# False synergy from reactant left after a purge

## What is being counted

One cycle of atomic layer etching of silicon has three parts. A dose of Cl₂ modifies the surface, a purge of length $t_p$ pumps the gas away, and argon ions then bombard the surface for a time $t_r$. All etched amounts below are silicon atoms per unit area per cycle.

The full cycle etches an amount $E$. Two control runs each leave out one ingredient:

- **Modification alone:** dose and purge, then a wait of length $t_r$ without ions. It etches $\alpha$.
- **Removal alone:** ions for a time $t_r$ with no chlorine on the surface or in the gas. It etches $\beta$.

The synergy amount is $E-\alpha-\beta$, and the synergy fraction is

$$S=\frac{E-\alpha-\beta}{E}. \tag{1}$$

Ideally, the synergy amount comes from the layer modified during the dose. If Cl₂ is still present when the ions arrive, some of it comes from chlorine taken up during bombardment. That part is called false synergy here, and the task is to calculate it.

## Premises

1. At a time $t$ after the end of dosing, the Cl₂ flux onto the surface is $J(t)=J_0e^{-t/T_p}$. Starting the argon and the ions does not change $T_p$.
2. The surface can hold $N_s$ reactant molecules per area, counted as Cl₂. The dose fills it completely.
3. An arriving molecule is taken up with probability $s(1-N/N_s)$, where $N$ is the amount held per area. Thus $s$ is the sticking probability on a cleared surface.
4. During bombardment, ions remove the held reactant at the rate $kN$ per area, with constant $k$. Each reactant molecule removed takes $n$ silicon atoms with it. Without ions this channel is closed.
5. The etching measured by the two controls, $\alpha+\beta$, occurs unchanged in the full cycle and adds to the channel of premise 4. Both quantities are independent of $t_p$.

## Step 1: the purge

**Predict:** chlorine keeps striking the surface during the purge. How much does $N$ grow?

It does not grow. The dose has set $N=N_s$, so the uptake probability $s(1-N/N_s)$ is zero. With no ions there is no removal by premise 4 either. The surface therefore enters the removal step with $N=N_s$.

The gas has meanwhile thinned out. Let $u=t-t_p$ be the time since the ions were switched on. Then

$$J=J_pe^{-u/T_p},\qquad J_p=J_0e^{-t_p/T_p}. \tag{2}$$

## Step 2: the balance under bombardment

Uptake minus removal gives

$$\frac{dN}{du}=sJ\left(1-\frac{N}{N_s}\right)-kN,\qquad N(0)=N_s. \tag{3}$$

The ions etch silicon through this channel at the rate $nkN$. The amount etched by the end of the step is

$$R=n\int_0^{t_r}kN\,du.$$

**Predict:** can you find $R$ without solving equation (3)? Try replacing $kN$ in the integral.

Equation (3) gives $kN=sJ(1-N/N_s)-dN/du$. Integrating the derivative produces the starting amount minus the final amount:

$$R=n\left[N_s-N(t_r)\right]+ns\int_0^{t_r}J\left(1-\frac{N}{N_s}\right)du. \tag{4}$$

This is a reactant inventory. What leaves is what was there at the start, less what remains, plus what was taken up on the way.

## Step 3: the excess over a perfect purge

With a perfect purge, $J=0$ during bombardment. Equation (3) then gives $N=N_se^{-ku}$, and the etched amount is

$$R_0=nN_s\left(1-e^{-kt_r}\right).$$

The excess caused by the remaining gas is $X_k=R-R_0$. Subtracting from equation (4),

$$X_k=ns\int_0^{t_r}J\,du-ns\int_0^{t_r}J\frac{N}{N_s}\,du-n\left[N(t_r)-N_se^{-kt_r}\right]. \tag{5}$$

The first term counts every arriving molecule as if it met a cleared surface. The second corrects for occupied sites. The third corrects for reactant taken up but not yet removed when the ions stop.

**Predict:** what happens to the two corrections when the ions clear each site very quickly?

They should vanish, and a bound on $N$ proves it. At $N=N_s$ equation (3) gives $dN/du=-kN_s<0$, so $N$ cannot rise above $N_s$. The uptake term therefore lies between 0 and $sJ_p$, which means

$$-kN\le\frac{dN}{du}\le sJ_p-kN.$$

Multiplying by $e^{ku}$ and integrating from 0 to $u$ gives

$$N_se^{-ku}\le N\le N_se^{-ku}+\frac{sJ_p}{k}\left(1-e^{-ku}\right)\le N_se^{-ku}+\frac{sJ_p}{k}. \tag{6}$$

The last bracket in equation (5) thus lies between 0 and $sJ_p/k$. As $k\to\infty$, it goes to zero. For every $u>0$ the held amount $N$ also goes to zero, and the integral of $JN/N_s$ vanishes with it, as the explicit bound in Step 5 confirms.

## Step 4: the integral over the remaining gas

In the limit of quick removal, the first term of equation (5) remains:

$$X=nsJ_p\int_0^{t_r}e^{-u/T_p}\,du.$$

**Predict:** the antiderivative is $-T_pe^{-u/T_p}$. Insert the limits before reading on.

The result is

$$\boxed{X=nsJ_0T_p\,e^{-t_p/T_p}\left(1-e^{-t_r/T_p}\right)} \tag{7}$$

The factors have separate meanings. The product $J_0T_p$ is the total number of molecules per area that would arrive after the end of dosing. The factor $e^{-t_p/T_p}$ is the share arriving after the purge, and the last bracket is the share of those that arrive before the ions stop. The product $ns$ converts arrivals into etched silicon atoms.

**Predict:** does doubling the removal time double $X$?

For $t_r\ll T_p$, the bracket tends to $t_r/T_p$, so $X\to nsJ_pt_r$ and doubling $t_r$ doubles the excess. For $t_r\gg T_p$, the bracket tends to 1 and $X\to nsJ_pT_p$. The excess then saturates because the gas has run out, although the surface never stopped accepting it.

## Step 5: how quick is quick?

Write $g=1-e^{-t_r/T_p}$, so that $\int_0^{t_r}J\,du=J_pT_pg$. Inserting the upper bound (6) into the second term of equation (5), and using $J\le J_p$ where $e^{-ku}$ appears, gives

$$\int_0^{t_r}J\frac{N}{N_s}\,du\le\frac{J_p}{k}+\frac{sJ_p}{kN_s}J_pT_pg.$$

Multiply this by $ns$, add the bound $nsJ_p/k$ on the third term, and divide by $X=nsJ_pT_pg$. Since both corrections reduce the excess,

$$0\le\frac{X-X_k}{X}\le\frac1k\left(\frac{2}{T_pg}+\frac{sJ_p}{N_s}\right). \tag{8}$$

The right side goes to zero as $k\to\infty$, which completes the proof of equation (7). It also defines quick removal: $k$ must be large compared with both $2/(T_pg)$ and the refilling rate $sJ_p/N_s$.

## Step 6: why the controls miss it

**Predict:** which of the two controls records $X$?

Neither does. The channel has the rate $nkN$, a product that needs ions and held chlorine together. Modification alone has no ions, so the channel is closed. Removal alone has no chlorine, so $N=0$ throughout.

In the full cycle with quick removal, the dosed layer contributes $A=nN_s$, the limit of $R_0$. By premise 5,

$$E=A+X+\alpha+\beta,\qquad E-\alpha-\beta=A+X. \tag{9}$$

The whole of $X$ is therefore counted as synergy. The synergy fractions with a perfect purge and with remaining gas are

$$S_0=\frac{A}{A+\alpha+\beta},\qquad S=\frac{A+X}{A+X+\alpha+\beta}.$$

**Predict:** if $X$ is large, must $S$ exceed $S_0$ by a large amount?

Put the difference over a common denominator. The terms $A^2$, $AX$ and $A(\alpha+\beta)$ cancel, leaving

$$S-S_0=\frac{(\alpha+\beta)X}{(A+\alpha+\beta)(A+X+\alpha+\beta)}. \tag{10}$$

For positive $\alpha+\beta$ the fraction rises, so a poorer purge makes the process look more synergistic. If $\alpha+\beta=0$, however, both fractions equal 1 for any $X$. A high synergy fraction is thus no proof that the steps were separated.

## Step 7: a control that does see it

The purge time enters $E$ through $X$ alone. Run the full cycle at purge times $t_p$, $t_p+\Delta$ and $t_p+2\Delta$, with $\Delta>0$ and everything else fixed. Call the etched amounts $E_1,E_2,E_3$, and let $E_\infty=A+\alpha+\beta$ be the value for a perfect purge.

**Predict:** how are the three excesses $E_i-E_\infty$ related?

Each is the previous one times $e^{-\Delta/T_p}$, so they form a geometric sequence:

$$(E_1-E_\infty)(E_3-E_\infty)=(E_2-E_\infty)^2.$$

The terms in $E_\infty^2$ cancel, and solving the remaining linear equation gives

$$E_\infty=\frac{E_1E_3-E_2^2}{E_1+E_3-2E_2}. \tag{11}$$

The denominator equals $(E_1-E_\infty)(1-e^{-\Delta/T_p})^2$, which is positive when there is an excess. The false synergy of the first run is then $E_1-E_\infty$, obtained without knowing $s$, $n$ or $J_0$.

A purge can also be chosen in advance. To keep $X\le fA$, insert equation (7) and $A=nN_s$, cancel $n$, and take the logarithm:

$$t_p\ge T_p\ln\frac{sJ_0T_pg}{fN_s}, \tag{12}$$

where the argument of the logarithm is taken to be greater than 1.

## Numerical illustration: Cl₂ over silicon under argon ions

The flux at the end of dosing follows from the chlorine pressure. For an ideal gas of number density $\nu$ with a Maxwell distribution at temperature $T$, the flux onto a wall is the density times the mean of the velocity component directed towards it:

$$J_0=\nu\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\,e^{-mv^2/(2k_BT)}\,dv=\nu\sqrt{\frac{k_BT}{2\pi m}}=\frac{p_0}{\sqrt{2\pi mk_BT}},$$

where the last step uses $p_0=\nu k_BT$.

The conditions are a Cl₂ partial pressure $p_0$ of 0.1 Pa at the end of dosing, a gas temperature of 300 K, a molecular mass of 70.9 amu, a purge of 10 s and a removal step of 10 s.

The surface and chamber are a model with these assumed parameters:

- decay time $T_p$: 2 s
- sticking probability $s$: 0.1
- silicon atoms removed per Cl₂, $n$: 1
- capacity $N_s$: 5 × 10¹⁴ cm⁻²
- ion removal constant $k$: 20 s⁻¹
- control amounts $\alpha$ and $\beta$: 2 × 10¹³ cm⁻² and 3 × 10¹³ cm⁻²

**Predict:** the purge lasts several decay times. Is the remaining chlorine harmless? Estimate $X/A$ before looking.

1. The initial flux is $J_0=$ 1.81 × 10¹⁷ cm⁻² s⁻¹. After the purge it has fallen to $J_p=$ 1.22 × 10¹⁵ cm⁻² s⁻¹.
2. Equation (7) gives a false synergy of $X=$ 2.42 × 10¹⁴ cm⁻² per cycle. The dosed layer gives $A=$ 5.00 × 10¹⁴ cm⁻², so $X/A=$ 0.484.
3. By equation (8), the quick-removal formula overstates the model's excess by at most 6.3 % of $X$.
4. The synergy fraction is 90.9 % with a perfect purge and 93.7 % with the remaining gas. This is a rise of 2.8 percentage points, while 32.6 % of the synergy amount is false.
5. To hold $X$ to 1 % of $A$, equation (12) requires a purge of at least 17.8 s.

In this model the exponential factor is small, but it multiplies a large supply: $sJ_0T_p$ is 72.3 times the capacity $N_s$. The purge must therefore be judged by the chlorine it leaves relative to one dosed layer, as equation (12) does.

The synergy fraction $S$ is set against the false share of the synergy amount, $X/(A+X)$, as the purge time $t_p$ varies. Both follow from the quick-removal formula (7), with the removal step held at 10 s, the decay time at 2 s and all other values as listed above. With a shorter purge the false share climbs steeply, while $S$ rises only a little above its perfect-purge value $S_0$.

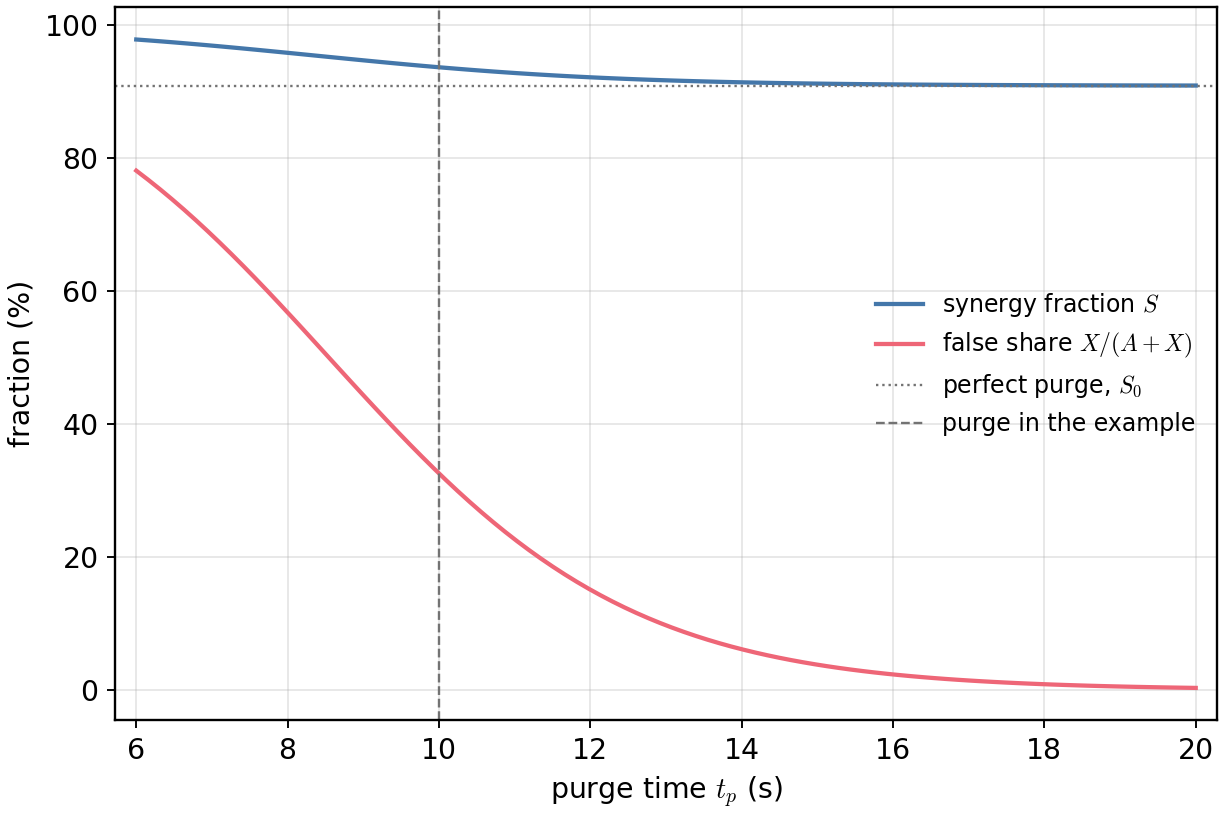

